# Wigner matrices and the repulsion in Li⁺: a wrong attempt and its repair

The attempt below, equations (W1) to (W3), is **wrong**: it confuses two normalisations of the spherical harmonics.

## Conventions and model

Rotations are active, with $z$-$y$-$z$ Euler angles. With angular momentum in units of $\hbar$,

$$D^l_{mm'}(\alpha,\beta,\gamma)=\langle lm|e^{-i\alpha L_z}e^{-i\beta L_y}e^{-i\gamma L_z}|lm'\rangle=e^{-im\alpha}\,d^l_{mm'}(\beta)\,e^{-im'\gamma}.$$

The $Y_{lm}$ have the Condon–Shortley phase and unit norm on the sphere. The Racah-normalised harmonics are

$$C_{lm}=\sqrt{\frac{4\pi}{2l+1}}\,Y_{lm},\qquad C_{l0}=P_l(\cos\theta).$$

We model Li⁺ as two nonrelativistic electrons around a fixed point nucleus with $Z$ = 3. Formulas are in atomic units; one hartree is 27.211 eV. For electron directions $\mathbf n_1,\mathbf n_2$ enclosing an angle $\omega$, and radii $r_<$ (smaller) and $r_>$ (larger), the Legendre generating function gives

$$\frac1{r_{12}}=\sum_{l=0}^\infty\frac{r_<^l}{r_>^{l+1}}P_l(\cos\omega).\tag{1}$$

The assumed trial state is a spin singlet with both electrons in the orbital $g_{1s}Y_{00}$, where $g_{1s}=2\zeta^{3/2}e^{-\zeta r}$ and $\zeta$ is variational. Its kinetic and nuclear energies sum to $\zeta^2-2Z\zeta$, and its monopole integral is

$$F^0=\iint\frac{g_{1s}^2(r_1)\,g_{1s}^2(r_2)}{r_>}\,r_1^2r_2^2\,dr_1dr_2=\frac{5\zeta}{8}.$$

## The wrong attempt

Let the rotation $R_i$ carry $\hat{\mathbf z}$ to $\mathbf n_i$. The second Euler angle of $R_1^{-1}R_2$ is $\omega$, because $\hat{\mathbf z}\cdot R_1^{-1}R_2\hat{\mathbf z}=\mathbf n_1\cdot\mathbf n_2$. The group law and unitarity give

$$d^l_{00}(\omega)=\sum_m D^l_{m0}(R_1)^*\,D^l_{m0}(R_2).\tag{2}$$

Read the rule "a rotation matrix with one zero index is a spherical harmonic" as

$$D^l_{m0}(\alpha,\beta,\gamma)=Y^*_{lm}(\beta,\alpha).\qquad\textbf{(wrong)}\tag{W1}$$

Insert this in (2), use $d^l_{00}(\omega)=P_l(\cos\omega)$ and conjugate both sides:

$$P_l(\cos\omega)=\sum_mY^*_{lm}(\mathbf n_1)Y_{lm}(\mathbf n_2).\qquad\textbf{(wrong)}\tag{W2}$$

Averaging (1) over the spherical densities selects $l=0$. Since $Y_{00}^2=1/4\pi$, the repulsion becomes $V=F^0/4\pi$, and the energy is

$$E=\zeta^2-2Z\zeta+\frac{5\zeta}{32\pi}.\qquad\textbf{(wrong)}\tag{W3}$$

Its minimum lies at $\zeta=Z-5/(64\pi)$, where $E=-\zeta^2$. The wrong answer is −240.9 eV.

## The symptom

The repulsion is too weak for an ion of this size. The triangle inequality gives $r_{12}\le r_1+r_2$, and each electron has $\langle r\rangle=3/(2\zeta)$. Jensen's inequality for the convex function $1/x$ then requires

$$V=\left\langle\frac1{r_{12}}\right\rangle\ge\frac1{\langle r_1+r_2\rangle}=\frac\zeta3.$$

At the attempt's own exponent this lower bound is 27.0 eV, yet the attempt yields 4.03 eV. The failure is already present in (W2), which for $l=0$ reads $1=1/4\pi$.

## The faulty line

The fault is (W1). A column of a unitary matrix obeys $\sum_m|D^l_{m0}|^2=1$, so this sum integrates to $4\pi$ over the directions $(\beta,\alpha)$. Under (W1) it would integrate to $2l+1$, one unit for each $Y_{lm}$.

The two normalisations answer different conditions: $|Y_{lm}|^2$ *integrates* to one over directions, whereas a matrix column needs squared moduli that *sum* to one over $m$.

## The mended derivation

A rotation turns a function $f(\mathbf n)$ into $f(R^{-1}\mathbf n)$, so

$$Y_{lm}(R^{-1}\mathbf n)=\sum_{m'}Y_{lm'}(\mathbf n)\,D^l_{m'm}(R).$$

Replace $R$ by $R^{-1}$ and use unitarity:

$$Y_{lm}(R\mathbf n)=\sum_{m'}D^l_{mm'}(R)^*\,Y_{lm'}(\mathbf n).$$

Now set $\mathbf n=\hat{\mathbf z}$. At the pole the azimuth is arbitrary, so harmonics with $m'\ne0$ vanish there. With $P_l(1)=1$,

$$Y_{lm'}(\hat{\mathbf z})=\sqrt{\frac{2l+1}{4\pi}}\;\delta_{m'0}.$$

This is the factor that (W1) lost. The direction $R\hat{\mathbf z}$ has polar angle $\beta$ and azimuth $\alpha$, so for integer $l\ge0$

$$\boxed{D^l_{m0}(\alpha,\beta,\gamma)=\sqrt{\frac{4\pi}{2l+1}}\,Y^*_{lm}(\beta,\alpha)=C^*_{lm}(\beta,\alpha).}\tag{3}$$

Setting $m=0$ proves $d^l_{00}(\beta)=P_l(\cos\beta)$. Inserting (3) in (2) and conjugating gives the addition theorem,

$$P_l(\cos\omega)=\sum_mC^*_{lm}(\mathbf n_1)C_{lm}(\mathbf n_2)=\frac{4\pi}{2l+1}\sum_mY^*_{lm}(\mathbf n_1)Y_{lm}(\mathbf n_2).\tag{4}$$

Because $C_{00}=1$, the repulsion is $V=F^0=5\zeta/8$, which respects the bound $\zeta/3$. The energy $\zeta^2-2Z\zeta+5\zeta/8$ has its minimum at

$$\zeta=Z-\frac5{16},\qquad E=-\left(Z-\frac5{16}\right)^2.$$

Minimising over $\zeta$ picks the lowest point of the trial energy $E=\zeta^2-2Z\zeta+V$, plotted for $Z$ = 3 with the mended repulsion, the Jensen bound $\zeta/3$ and the wrong repulsion of (W3). The mended curve lies above the bound at every exponent, whereas the wrong curve lies below it. Restoring the factor $4\pi$ moves the minimum from -240.9 eV at $\zeta$ = 2.975 up to -196.5 eV at $\zeta$ = 2.688, where the orbital is more extended.

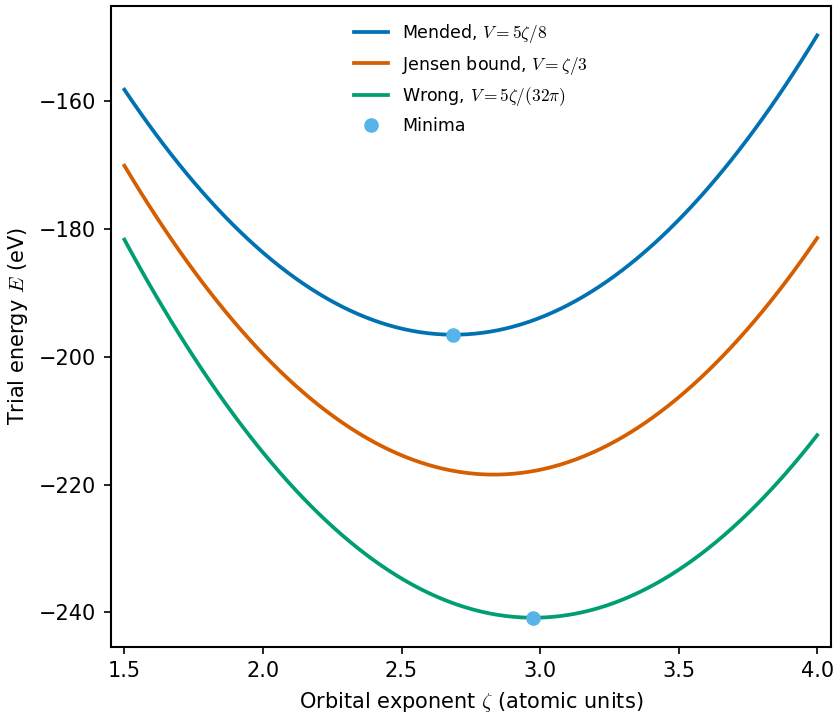

## The size of the error in Li⁺

Comparing (W2) with (4) shows that the slip multiplies multipole $l$ by $(2l+1)/4\pi$: 0.0796 for the monopole, 0.239 for the dipole and 0.398 for the quadrupole. Since the factor depends on $l$, an overall rescaling of $1/r_{12}$ cannot undo it.

The dipole term sets the singlet–triplet splitting of the $1s2p$ configuration. Assume unscreened hydrogenic orbitals: $g_{1s}Y_{00}$ with $\zeta=Z$, and $g_{2p}Y_{10}$ with $g_{2p}=Z^{5/2}re^{-Zr/2}/\sqrt{24}$. To first order in the repulsion, the splitting $\Delta$ is twice the exchange integral. By (4), orthonormality selects $l=1$ with angular factor $(4\pi/3)(1/4\pi)=1/3$. Writing $q(r)=r^2g_{1s}g_{2p}$,

$$\Delta=\frac23\iint q(r_1)\,q(r_2)\,\frac{r_<}{r_>^2}\,dr_1dr_2=\frac23\cdot\frac{112\,Z}{2187}.$$

The table lists the model's values, with each ground-state column at its own optimal $\zeta$. The ionisation energy is $-Z^2/2-E$, since the remaining Li²⁺ ion has energy $-Z^2/2$.

| Quantity | Wrong | Mended |
|---|---|---|
| Exponent $\zeta$ | 2.975 | 2.688 |
| Repulsion $V$ (eV) | 4.03 | 45.71 |
| Ground-state energy $E$ (eV) | -240.9 | -196.5 |
| Ionisation energy (eV) | 118.4 | 74.1 |
| $1s2p$ splitting $\Delta$ (eV) | 0.67 | 2.79 |

Relative to the mended model, the slip puts the ground state 44.3 eV too low, makes the ionisation energy 59.8 % too large and makes the splitting 76.1 % too small.